Appendix A. Maximum height of a micromasked silicon needle in time-multiplexed etching

A.1 Statement and conventions

A particle that lies on the floor of a time-multiplexed silicon etch shields the silicon beneath it. The floor around it sinks, and a column of silicon is left standing. Each cycle also removes some silicon sideways from under the particle, until the contact vanishes and the particle comes off. The needle is tallest at that moment, and its height is

H = a p / u,   (1)

where a is the radius of the contact disc, p the depth by which the floor sinks per cycle, and u the net horizontal distance by which the column's wall recedes per cycle. One cycle is one passivation step together with the etch step that follows it. "Net" means that u is the recession left after the passivation has done its part, and u > 0.

The case treated is a sputtered aluminium particle of size 200 nm, with u = 5 nm and p = 500 nm. The size is taken as the diameter d of the contact disc, so a = d/2 = 100 nm and H = d p/(2u).

Depth z is counted downwards from the plane in which the particle touches the silicon. The number of cycles n is counted from the arrival of the particle. The height of the needle is the vertical distance from the surrounding floor to the highest silicon of the column. The particle itself is not included.

Four premises are common to both derivations.

(P1) The contact is a disc of radius a on a flat floor. The particle is not eroded, and it stays in place as long as silicon supports it.

(P2) The floor outside the disc sinks by p per cycle under a vertical flux. Wall that is newly uncovered by the sinking floor therefore starts at radius a, directly below the rim of the particle.

(P3) Wall that has been uncovered recedes horizontally towards the axis by the net distance u per cycle.

(P4) The particle leaves the needle when the contact has shrunk to a point, and it does not land on the needle again. From then on the top of the needle is open to the vertical flux, and it sinks at least as far as the floor does in the same time.

A.2 First derivation: counting cycles at the neck

This route follows one circle of silicon, the neck directly below the particle, and compares its shrinkage with the depth of the floor. It leaves open how the removal is distributed within a cycle.

Step 1. Two running totals. Let U(t) be the total horizontal recession up to time t of a wall element that has been exposed from the start, and let D(t) be the depth of the floor at that time. Neither quantity ever decreases. After k complete cycles

U = k u and D = k p.   (2)

Step 2. The neck is the thinnest part. The neck is exposed from the start, so its radius is a − U(t). A wall element at depth z is uncovered later, at the time τ when D(τ) = z. By P2 it starts at radius a, and by P3 it has since receded by U(t) − U(τ). Its radius is

r(z, t) = a − U(t) + U(τ) ≥ a − U(t).   (3)

No deeper level is thinner than the neck, so the column cannot be cut through lower down before the neck has vanished.

Step 3. Height before release. As long as the neck has a positive radius, the silicon of the column reaches up to the contact plane z = 0. The height of the needle is then equal to the floor depth D(t), which does not decrease. The greatest height in this stage is the floor depth D* at the moment of release, when U = a.

Step 4. The cycle of release. Let N be the smallest whole number that is not less than a/u. Then

(N − 1) u < a ≤ N u.   (4)

After N − 1 cycles the neck still has a positive radius, and after N cycles the total recession has reached or passed a. Release therefore takes place during cycle N, or at its end. The floor depth at that moment satisfies

(N − 1) p ≤ D* ≤ N p.   (5)

Multiplying (4) by p/u gives

(N − 1) p < a p/u ≤ N p.   (6)

Both D* and a p/u lie in the same interval of length p, and so

|D* − a p/u| ≤ p.   (7)

Equation (1) thus gives the height at release to within the advance of one cycle, whatever the order of events inside the cycle. Relative to a p/u this margin is u/a.

Step 5. Removal in step. Suppose that within each cycle the horizontal and the vertical removal proceed in proportion, so that each has completed the same fraction of its total at any time. Then U/u = D/p throughout. Setting U = a gives D* = a p/u without any margin.

Step 6. After release. By P4 the top of the needle sinks at least as far as the floor. The distance between them cannot grow, so the height at release is the maximum.

For the particle considered, a/u = 20, which is a whole number, so N = 20. Equation (1) gives H = 10 µm. By (5), the height at release lies between 9.50 µm and 10 µm for any order of removal within the cycle. The growth of the needle can be followed through the complete cycles:

after 5 cycles: neck diameter 150 nm, height 2.50 µm
after 10 cycles: neck diameter 100 nm, height 5 µm
after 15 cycles: neck diameter 50 nm, height 7.50 µm
after 20 cycles: neck diameter 0, height 10 µm

A.3 Second derivation: conservation of silicon in the frame of the floor

This route does not follow the neck. It treats n as a continuous variable and asks how tall a column can be when silicon is supplied at its base and lost through its side.

Step 1. The moving frame. Let ζ be the height above the momentary floor. Seen from the floor, the silicon of the column rises at the speed p per cycle. Fresh silicon enters the column through its base at ζ = 0, where by P2 the cross-section is the full disc of area πa². The particle also rises in this frame, and after n cycles it is at ζ = pn.

Step 2. Balance for a thin slab. Let A(ζ, n) be the cross-sectional area of the column. Consider the slab between ζ and ζ + dζ. Per cycle, a volume p A(ζ) enters from below and p A(ζ + dζ) leaves at the top. The side loses the perimeter times u times dζ. A circle of area A has the perimeter 2√(πA), and the balance reads

∂A/∂n + p ∂A/∂ζ = −2u √(πA).   (8)

Step 3. The profile is stationary. Each cross-section enters at the base with the same area πa², rises at the same speed and loses area according to the same law. At a given height above the floor it has therefore been exposed for the same number of cycles, ζ/p, whenever it entered. The area depends on ζ and not on n, and (8) becomes

p dA/dζ = −2u √(πA), with A(0) = πa².   (9)

Step 4. Height at which the silicon is used up. Equation (9) gives the rise dζ that goes with a loss of area −dA. Adding up these rises from the full disc to zero area gives the height of the complete column:

H = ∫ p dA / (2u √(πA)), taken from A = 0 to A = πa².   (10)

An antiderivative of 1/√A is 2√A. The integral is therefore

H = (p / (2u√π)) · 2√(πa²) = a p/u,   (11)

which is equation (1).

Step 5. The shape. Carrying out the same integration from the area A(ζ) to πa² gives ζ = (p/u)(a − √(A/π)). Solved for the area, this is

A(ζ) = π (a − uζ/p)².   (12)

The radius falls linearly with height, so the complete needle is a straight cone with base radius a.

Step 6. The role of the particle. The column exists between the floor and the particle, that is, for 0 < ζ < pn. While pn < H, the needle is a truncated cone of height pn, and the particle rests on its upper face of area π(a − un)². The height grows with n until pn = H. At that point the upper face has shrunk to nothing, and the particle comes off.

Step 7. After release. Consider a narrow vertical column of silicon on the axis of the needle. Measured from the floor, its length gains as much as the floor sinks, and by P4 it loses at least as much from its top. Its length cannot increase, so H is the maximum.

Two balances over the whole needle confirm the result. The first concerns the moment of release. Silicon then enters the base at the rate πa²p per cycle. The side of the cone loses, per cycle,

∫ 2π u (a − uζ/p) dζ from 0 to H = π a u H.   (13)

With H = a p/u this equals πa²p, so the full cone loses silicon through its side exactly as fast as its base gains it.

The second balance covers the entire growth. The floor has sunk by H, and the cylinder under the particle originally held the volume πa²H. The cone that remains has the volume πa²H/3. The side loss, summed over all cycles up to release, is

∫ dn ∫ 2π u (a − uζ/p) dζ = (2/3) πa²H,   (14)

with ζ running from 0 to pn and n from 0 to a/u. The two parts add up to the volume of the cylinder.

For the particle considered, the half-angle of the cone is arctan(u/p) = 0.573°, and its height is again 10 µm.

A.4 Consequences

Slenderness. The ratio of height to base diameter is H/(2a) = p/(2u). It does not contain the size of the particle. Here it is 50. Within the premises, particles of different size leave needles of the same proportions, and the height is proportional to the diameter of the particle.

Short processes. If the etch ends after M cycles and M < a/u, the particle is still in place. The needle is then as tall as the floor is deep, M p, and the height does not depend on the size of the particle.

Limiting the height. Suppose that needles may be no taller than h. Equation (1) then requires

u ≥ a p/h.   (15)

If h is a whole multiple of p, this condition also covers the margin in (7): it makes a/u no larger than the whole number h/p, so N ≤ h/p and N p ≤ h. For h = 2000 nm and the same particle and floor advance, the required recession is u = 25 nm per cycle, and the particle is released after 4 cycles.

Removal of the needle. P4 sets a lower limit to the sinking of the top. A definite course follows if two further assumptions are made: after release the vertical flux lowers every exposed surface by p per cycle, and the horizontal recession u continues and adds to it. Let Z(r, m) be the depth of the needle's surface below the original contact plane at radius r, m cycles after release. Moving the wall inwards by u deepens the surface at fixed r by u ∂Z/∂r, so that

∂Z/∂m = p + u ∂Z/∂r, with Z(r, 0) = p r/u.   (16)

The solution on the flank is Z = p r/u + 2pm. The tip, at r = 0, has sunk by 2pm since release, while the floor has gone from H to H + pm. The height is therefore

h(m) = H − p m.   (17)

Under these assumptions the needle shrinks as fast as it grew and is gone a/u cycles after release. For the present particle this is 40 cycles after its arrival.

How does the size of the particle affect the height of the needle from the particle's arrival to the needle's disappearance? The figure shows the height against the number of cycles for three contact diameters d, with u = 5 nm and p = 500 nm held fixed and with the two further assumptions applied after release. All three needles grow along the same line, but a larger particle comes off later, so its needle reaches a greater height and takes longer to disappear.

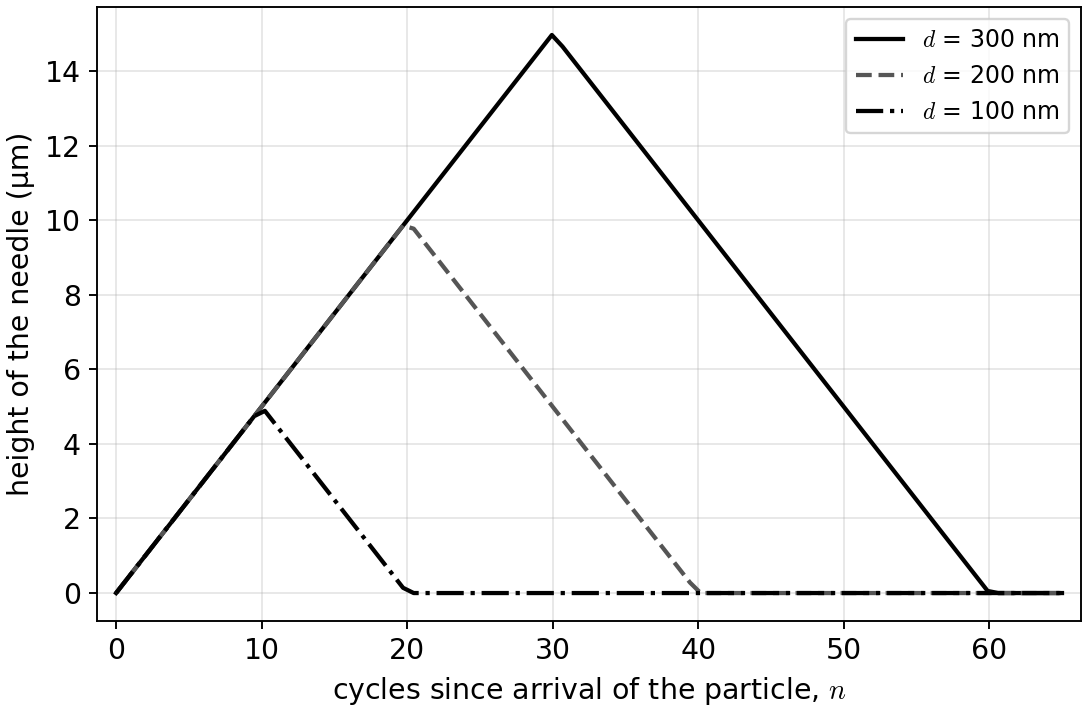

A.5 What each route assumes

Both routes use P1 to P4 with constant a, p and u. P1 and P2 fix the radius at which the wall starts. P3 makes the contact shrink. P4 turns the height at release into a maximum.

The first route needs the following in addition.

– The removal per complete cycle is given, but its timing within the cycle is free. The price is the margin of one floor advance p in (7). The margin disappears if horizontal and vertical removal proceed in proportion.

– Of the wall below the neck, it uses one property: no level has receded further than the neck. The recession may therefore be smaller at depth than P3 states without changing the height at release. The shape of the needle would change, since (12) rests on the same u at all levels.

The second route needs the following in addition.

– The cycles are merged into a continuous process in which floor and wall move in proportion. Scallops of single cycles do not appear in the profile, and neither does the margin in (7).

– The cross-sections are circles, which enters through the perimeter 2√(πA), and the recession is the same at all heights. In return the route yields the full shape and the volume of the needle.

The second route can be extended to a recession u(ζ) that varies with height above the floor. The profile remains stationary, because each cross-section still passes through the same sequence of conditions. With A = πr², equation (9) becomes p dr/dζ = −u(ζ), and integration from r = a to r = 0 gives

∫ u(ζ) dζ from 0 to H = a p.   (18)

For constant u this reduces to H = a p/u.